# Capillary condensation in an oxide slit: response of the onset to five changes

## Problem

A gap in a chip structure is bounded by two parallel, identical oxide walls a distance $L=$ 10 nm apart. It is open to a model process vapour at $T=$ 300 K, whose liquid wets the walls completely. The model uses these assumed parameters:

- liquid–vapour surface tension $\gamma=$ 0.02 N/m,
- number density of the liquid $\rho=$ 10 nm$^{-3}$,
- wall–film interaction $W(\ell)=B/\ell^2$ per unit area of one wall, with $B=$ 12 meV and $\ell$ the film thickness.

Let $x=p/p_{\rm sat}$ be the relative pressure at which the slit fills with liquid. Predict the sign and size of the response to each change below, first by reasoning and then by calculation. Each change starts from the reference slit, and all parameters not named are held fixed.

1. The width $L$ is doubled.
2. The interaction amplitude $B$ is doubled.
3. The surface tension is multiplied by 0.8.
4. The temperature is raised to 330 K.
5. The walls are replaced by partially wetted ones with contact angle $\theta=$ 60° and no film.

**Premises.** The walls are rigid and edge contributions are left out. So are the interaction of the two walls across the liquid and that of the two films across the vapour. The liquid is incompressible, the vapour is ideal, and the vapour density is dropped beside $\rho$. The onset is the point of equal grand potentials.

## Solution

### The condensation condition

Let $\Delta\mu=\mu_{\rm sat}-\mu>0$ be the distance below saturation. At constant temperature each bulk phase obeys $dp=(\text{density})\,d\mu$, and the two pressures agree at $\mu_{\rm sat}$. With a constant density difference $\Delta\rho$, the vapour pressure therefore exceeds the pressure of bulk liquid at the same $\mu$ by

$$h=p_v-p_l=\Delta\rho\,\Delta\mu .$$

Here $\Delta\rho=\rho$. For the ideal vapour $\Delta\mu=-k_BT\ln x$, so

$$x=\exp\!\left(-\frac{h}{\rho k_BT}\right).$$

A larger $h$ at the onset means condensation at a lower relative pressure.

Let $\gamma_{wl}$ be the wall–liquid tension. Per unit area of one wall, the grand potentials of the vapour-filled slit with two films and of the liquid-filled slit are

$$\omega_{\rm film}=-p_vL+2\left[\gamma_{wl}+\gamma+h\ell+W(\ell)\right],\qquad
\omega_{\rm liq}=-p_vL+hL+2\gamma_{wl}.$$

The film thickness minimises $\omega_{\rm film}$, which gives $h=-W'(\ell)$. For a general power law $W=B\ell^{-p}$ with $B>0$ and $p>0$ this means $h=pB\ell^{-p-1}$, and hence $W=h\ell/p$. Equating the grand potentials then yields

$$h\left[L-2\ell\left(1+\frac1p\right)\right]=2\gamma .$$

The term $2\ell$ is the space already filled by the films. The further $2\ell/p$ comes from their interaction energy. For $p=2$, the nonretarded dispersion form used here,

$$h=\frac{2\gamma}{L-3\ell},\qquad h=\frac{2B}{\ell^3}. \tag{1}$$

### Solving for the film thickness

The film thickness depends on $h$, so the two relations in (1) must be solved together. With $a=\sqrt{B/\gamma}$ they combine to

$$\ell^3+3a^2\ell-a^2L=0 .$$

The left side increases with $\ell$, so there is one positive root. Setting $\ell=2a\sinh u$ and using $4\sinh^3u+3\sinh u=\sinh 3u$ gives

$$\ell=2a\sinh\!\left[\frac13\,\operatorname{arsinh}\frac{L}{2a}\right]. \tag{2}$$

The cubic can also be written $L=3\ell+\ell^3/a^2$. Hence $L>3\ell$ at the onset.

### A rule for small changes

Consider the difference

$$D=\omega_{\rm film}-\omega_{\rm liq}=2\gamma+\frac{2B}{\ell^2}+2h\ell-hL .$$

Since $\ell$ minimises $\omega_{\rm film}$, a small change of $\ell$ does not alter $D$ to first order. Staying on the condensation line, $dD=0$, therefore requires

$$(L-2\ell)\,dh=2\,d\gamma+\frac{2\,dB}{\ell^2}-h\,dL .$$

Dividing by $h(L-2\ell)$ and inserting (1) gives

$$d\ln h=\frac{(L-3\ell)\,d\ln\gamma+\ell\,d\ln B-L\,d\ln L}{L-2\ell}. \tag{3}$$

The coefficients are local exponents. Those of $\gamma$ and $B$ are positive and add up to 1, and that of $L$ is negative with a magnitude above 1.

The same difference shows which state is stable. At fixed $L$, $\gamma$ and $B$, $\partial D/\partial h=2\ell-L$, which is negative at the onset. Raising the vapour pressure lowers $h$, makes $D$ positive and favours the liquid-filled slit.

### Reference slit

Equation (2) gives $\ell=$ 0.890 nm, with $a=$ 0.310 nm. Equation (1) gives $h=$ 5.46 MPa, and the relative pressure at the onset is $x=$ 0.877.

Without the film correction, $2\gamma/L$ would be 4.00 MPa and the onset would lie at $x=$ 0.908. The films raise $h$ by 36.4 percent.

The local exponents in (3) are 0.892 for $\gamma$, 0.108 for $B$ and −1.22 for $L$.

### Change 1: width doubled

**Reasoning.** A wider slit gains more bulk liquid on filling, at a cost $h$ per unit volume, while the gain in surface energy does not grow in proportion. The onset must move closer to saturation, so $h$ falls and $x$ rises.

The magnitude of the width exponent is $L/(L-2\ell)>1$, so doubling $L$ more than halves $h$. From $L=3\ell+\ell^3/a^2$, both $\ell$ and $L/\ell=3+\ell^2/a^2$ grow with $L$. The magnitude of the exponent therefore decreases during the change. The starting exponent overstates the fall, and the ratio of new to old $h$ must lie between 0.430 and $1/2$.

**Calculation.** Equation (2) with the new width gives $\ell=$ 1.17 nm. Then $h=$ 2.42 MPa, which is 0.444 times the reference value, and $x=$ 0.943.

### Change 2: interaction amplitude doubled

**Reasoning.** A larger $B$ thickens the films. They narrow the remaining gap, and their interaction energy raises the grand potential of the film state. Both effects favour filling, so $h$ rises and $x$ falls.

The exponent $\ell/(L-2\ell)$ is below 1 because $L>3\ell$, so $h$ less than doubles. At fixed $L$ the relation $L=3\ell+\gamma\ell^3/B$ makes $\ell$ grow with $B$, and the exponent grows with it. The ratio must therefore exceed 1.08, the value from the starting exponent.

**Calculation.** Now $\ell=$ 1.09 nm and $h=$ 5.94 MPa. The ratio is 1.09, and $x=$ 0.866.

### Change 3: surface tension lowered

**Reasoning.** Filling the slit removes two liquid–vapour interfaces. If these cost less, the gain is smaller, so $h$ falls and $x$ rises.

The response is weaker than proportional. At fixed $B$ the films thicken as $\gamma$ falls, which offsets part of the loss. The exponent $(L-3\ell)/(L-2\ell)$ starts at 0.892 and decreases as $\ell$ grows. The ratio must therefore lie between 0.820 and 1.

**Calculation.** With the lower tension, $\ell=$ 0.951 nm and $h=$ 4.48 MPa. The ratio is 0.820, and $x=$ 0.898.

### Change 4: temperature raised

**Reasoning.** With $\gamma$, $B$ and $\rho$ held fixed, temperature does not enter (1). The film thickness, $h$ and $\Delta\mu$ at the onset stay the same. The same $\Delta\mu$ is a smaller multiple of $k_BT$, so $x$ moves towards 1. Its logarithm shrinks by the factor $T/T'=$ 0.909, where $T'$ is the new temperature.

**Calculation.** Hence

$$x'=x^{\,T/T'},$$

which gives $x'=$ 0.887. This pressure is relative to $p_{\rm sat}$ at the new temperature.

### Change 5: partially wetted walls

**Reasoning.** Two contributions to $h$ are lost. There is no film to narrow the gap, and filling replaces wall–vapour by wall–liquid contact with a smaller gain. Young's law, $\gamma_{wv}=\gamma_{wl}+\gamma\cos\theta$, gives this gain as $\gamma\cos\theta$ per unit area of wall. Both losses lower $h$ and raise $x$.

Equating $-p_vL+2\gamma_{wv}$ with $\omega_{\rm liq}$ gives

$$h_\theta=\frac{2\gamma\cos\theta}{L},\qquad
\frac{h_\theta}{h}=\cos\theta\;\frac{L-3\ell}{L},$$

where $h$ and $\ell$ on the right belong to the reference slit.

**Calculation.** The factor from the contact angle is 0.500, and the factor from the missing films is 0.733. Their product is 0.367. Thus $h_\theta=$ 2.00 MPa and $x=$ 0.953.

The relative pressure $x$ at the onset is plotted against the slit width $L$ for completely wetted walls, with and without the film correction, and for partially wetted walls with $\theta=$ 60°. The temperature is held at 300 K, with $\gamma=$ 0.02 N/m, $\rho=$ 10 nm$^{-3}$ and, for the films, $B=$ 12 meV. Neglecting the films and then reducing the wetting each move the onset closer to saturation, and both shifts are larger in narrow slits.

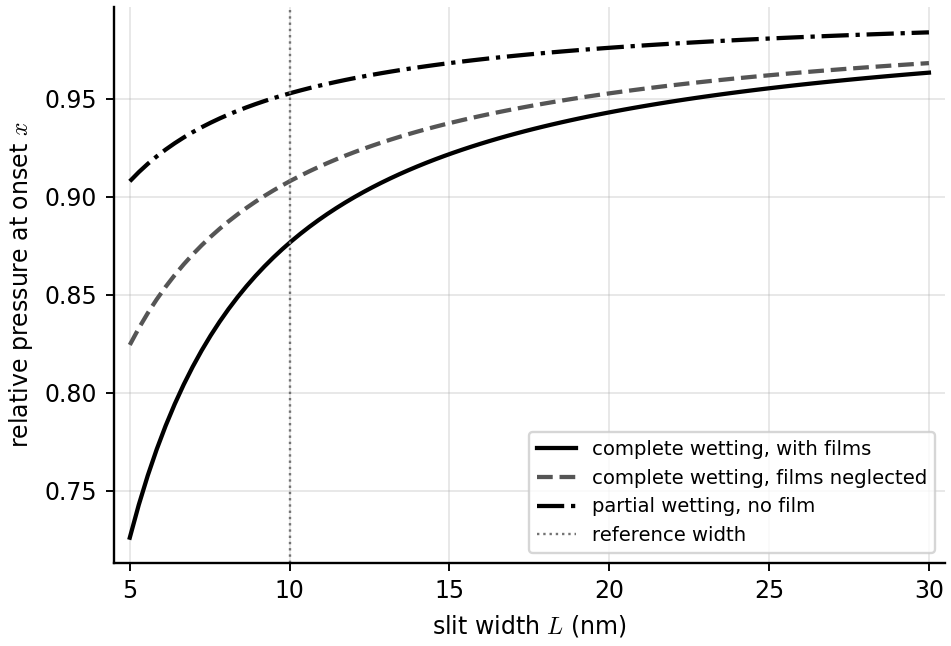

## Summary of results

| Case | $\ell$ (nm) | $h$ (MPa) | $h/h_{\rm ref}$ | $x$ |
|---|---|---|---|---|
| Reference | 0.890 | 5.46 | 1 | 0.877 |
| 1. Width doubled | 1.17 | 2.42 | 0.444 | 0.943 |
| 2. Amplitude doubled | 1.09 | 5.94 | 1.09 | 0.866 |
| 3. Tension lowered | 0.951 | 4.48 | 0.820 | 0.898 |
| 4. Temperature raised | 0.890 | 5.46 | 1 | 0.887 |
| 5. Partial wetting | no film | 2.00 | 0.367 | 0.953 |

Of the five changes, only the stronger wall–film interaction moves the onset to a lower relative pressure. The largest shift towards saturation comes from the change to partial wetting.